\section*{Voltage across the flooded layer of a GaAs p-i-n diode}

\subsection*{Problem}

A GaAs p-i-n diode has a lightly doped layer of thickness $W=10\ \mu\mathrm{m}$ between a p$^+$ and an n$^+$ region. The layer contains ionised donors of density $N_D=10^{13}\ \mathrm{cm^{-3}}$, and its temperature is $T=300\ \mathrm{K}$. Under forward bias the ambipolar lifetime is $\tau=50\ \mathrm{ns}$, independent of density. For the model I assume constant mobilities $\mu_n=8000\ \mathrm{cm^2/(V\,s)}$ and $\mu_p=400\ \mathrm{cm^2/(V\,s)}$. The static dielectric constant is $\varepsilon_r=12.87$ (300 K, compiled value, Rakita 2019).

Find the voltage across the layer at $J=5$ and $50\ \mathrm{A/cm^2}$, first for a nearly uniform plasma and then with the density profile included.

\subsection*{Conventions and premises}

I put the p$^+$ boundary at $x=-W/2$ and the n$^+$ boundary at $x=+W/2$, and count current as positive along $+x$. The elementary charge is $q>0$, and $V_T=k_BT/q$. The quantity sought is the electrostatic drop inside the layer,
\begin{equation}
V_m=\int_{-W/2}^{W/2}E\,dx ,
\end{equation}
without the potential steps at its two boundaries.

I take a steady state, high-level injection with $p\simeq n\gg N_D$, a recombination rate $n/\tau$, and Boltzmann statistics, so that $D_n=V_T\mu_n$ and $D_p=V_T\mu_p$. The end regions are ideal emitters: no electron current enters the p$^+$ region and no hole current enters the n$^+$ region.

\subsection*{Solution}

\paragraph{Step 1: the current fixes the stored charge.}
The continuity equations and boundary conditions are
\begin{equation}
\frac{dJ_n}{dx}=\frac{qn}{\tau},\qquad \frac{dJ_p}{dx}=-\frac{qn}{\tau},\qquad J_n(-W/2)=0,\quad J_p(W/2)=0 .
\end{equation}
At the n$^+$ boundary electrons carry the whole current. Integrating the first equation across the layer therefore gives the mean density
\begin{equation}
\bar n=\frac{J\tau}{qW}.
\end{equation}

\paragraph{Step 2: I eliminate diffusion from the field equation.}
The two currents are
\begin{equation}
J_n=q\mu_n\left(nE+V_T\frac{dn}{dx}\right),\qquad
J_p=q\mu_p\left(nE-V_T\frac{dn}{dx}\right).
\end{equation}
Dividing each by its mobility and adding cancels the gradients:
\begin{equation}
E=\frac{1}{2qn}\left(\frac{J_n}{\mu_n}+\frac{J_p}{\mu_p}\right).
\end{equation}
The density now enters through $1/n$ alone, so I can replace $n$ by $\bar n$ without discarding the diffusion currents.

\paragraph{Step 3: I integrate for a nearly uniform plasma.}
With $n\simeq\bar n$, continuity gives $J_n=J(1/2+x/W)$ and $J_p=J(1/2-x/W)$. Since $J/(q\bar n)=W/\tau$,
\begin{equation}
E(x)=\frac{W}{2\tau}\left[\frac{1/2+x/W}{\mu_n}+\frac{1/2-x/W}{\mu_p}\right],
\end{equation}
and the integral over the layer is
\begin{equation}
\boxed{V_m=\frac{W^2}{4\tau}\left(\frac1{\mu_n}+\frac1{\mu_p}\right)
=\frac{W^2(\mu_n+\mu_p)}{4\mu_n\mu_p\tau}}
\end{equation}
The current density has cancelled: a larger $J$ raises the carrier density in the same proportion.

This voltage has a resistive and a diffusive part,
\begin{equation}
V_m=\frac{W^2}{(\mu_n+\mu_p)\tau}
+\frac{W^2(\mu_n-\mu_p)^2}{4\mu_n\mu_p(\mu_n+\mu_p)\tau}.
\end{equation}
The first term is $J$ times the resistance per area $W/[q(\mu_n+\mu_p)\bar n]$. The second comes from the small density gradient. Both scale as $W^2/\tau$, so the second term survives in the nearly uniform limit and vanishes for $\mu_n=\mu_p$.

\paragraph{Step 4: numbers for the uniform plasma.}
The two factors are
\begin{equation}
\frac{W^2}{4\tau}=5\ \mathrm{cm^2/s},\qquad
\frac1{\mu_n}+\frac1{\mu_p}=0.00263\ \mathrm{V\,s/cm^2}.
\end{equation}
Their product is
\begin{equation}
V_m=13.1\ \mathrm{mV}.
\end{equation}
The resistive part is $2.38\ \mathrm{mV}$ and the diffusive part is $10.7\ \mathrm{mV}$. For the two currents I find:

\begin{center}
\begin{tabular}{cccc}
$J$ (A/cm$^2$) & $\bar n$ (cm$^{-3}$) & $V_m/J$ (V\,cm$^2$/A) & $V_m$ (mV)\\
\hline
$5$ & $1.56 \times 10^{15}$ & $0.00263$ & $13.1$\\
$50$ & $1.56 \times 10^{16}$ & $2.62 \times 10^{-4}$ & $13.1$
\end{tabular}
\end{center}

At the lower current $\bar n/N_D=156$, which agrees with the high-injection premise. To check neutrality I use Poisson's equation with the field of Step 3:
\begin{equation}
\frac{|p-n+N_D|}{\bar n}
=\frac{\varepsilon_r\varepsilon_0}{2q\tau\bar n}\left|\frac1{\mu_n}-\frac1{\mu_p}\right|
=1.08 \times 10^{-4}
\end{equation}
at the lower current. The net charge is thus less than a thousandth of the plasma density.

\paragraph{Step 5: I include the density profile.}
Subtracting the two mobility-divided currents gives
\begin{equation}
\frac{J_n}{\mu_n}-\frac{J_p}{\mu_p}=2qV_T\frac{dn}{dx}.
\end{equation}
Differentiating and using continuity, I obtain
\begin{equation}
\frac{d^2n}{dx^2}=\frac{n}{L^2},\qquad
L^2=\frac{2V_T\mu_n\mu_p\tau}{\mu_n+\mu_p}.
\end{equation}
The boundary currents set the slopes $-J/(2qV_T\mu_p)$ at the p$^+$ side and $J/(2qV_T\mu_n)$ at the n$^+$ side. With $y=2x/W$, $u=W/(2L)$ and $B=(\mu_n-\mu_p)/(\mu_n+\mu_p)$, the solution is
\begin{equation}
g(y)=\frac{n}{\bar n}=u\left[\frac{\cosh(uy)}{\sinh u}-B\,\frac{\sinh(uy)}{\cosh u}\right].
\end{equation}
Here $L=9.92\ \mu\mathrm{m}$ and $u=0.504$. The density is $1.30\,\bar n$ at the p$^+$ boundary and $0.871\,\bar n$ at the n$^+$ boundary.

Adding the currents of Step 2 and solving for $E$ gives
\begin{equation}
E=\frac{J}{q(\mu_n+\mu_p)n}-V_TB\,\frac1n\frac{dn}{dx},
\end{equation}
whose integral is
\begin{equation}
V_m=\frac{W^2}{(\mu_n+\mu_p)\tau}\,\frac12\int_{-1}^{1}\frac{dy}{g(y)}
+V_TB\ln\frac{g(-1)}{g(1)} .
\end{equation}
Neither $g$ nor $u$ contains $J$, so the voltage stays independent of current for the nonuniform profile too. For $u\to0$ the mean of $1/g$ tends to 1 and the logarithm to $2Bu^2$, which returns the boxed formula.

For this diode the two terms are
\begin{equation}
V_m=2.42\ \mathrm{mV}+9.28\ \mathrm{mV}
=11.7\ \mathrm{mV}.
\end{equation}
The uniform-plasma value lies $12.2\,\%$ above this result.

The uniform-plasma voltage rises increasingly far above the full-profile voltage as the layer becomes thicker. Both are plotted against $W$ at $T=300\ \mathrm{K}$ and $\tau=50\ \mathrm{ns}$, with $\mu_n=8000\ \mathrm{cm^2/(V\,s)}$ and $\mu_p=400\ \mathrm{cm^2/(V\,s)}$. The vertical line marks the thickness of this diode, $W=10\ \mu\mathrm{m}$.

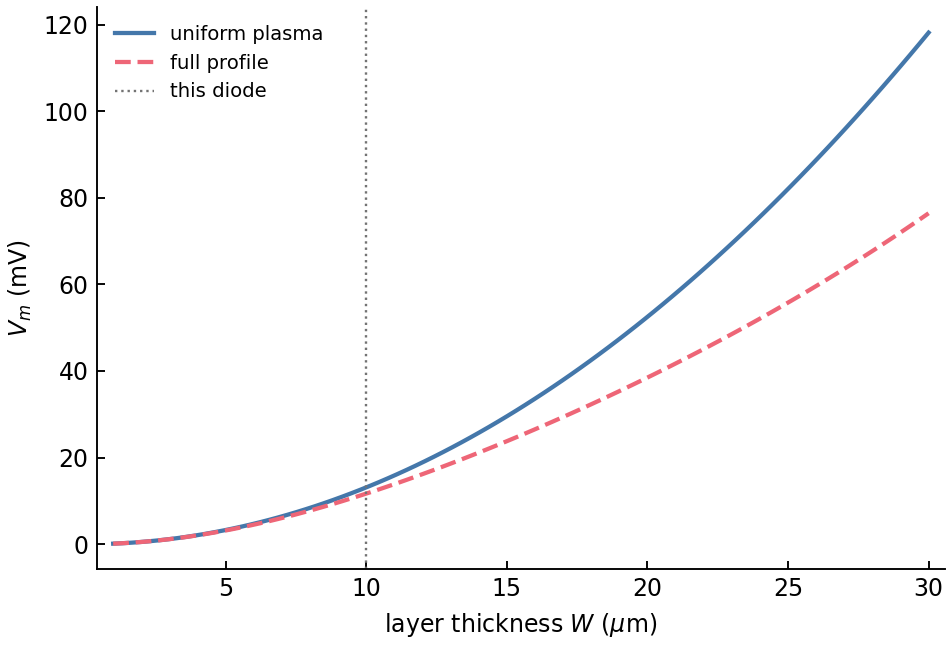

\subsection*{Answer}

The nearly uniform plasma gives $V_m=13.1\ \mathrm{mV}$, and the full profile gives $V_m=11.7\ \mathrm{mV}$, at both current densities. These are results of the model with the assumed mobilities.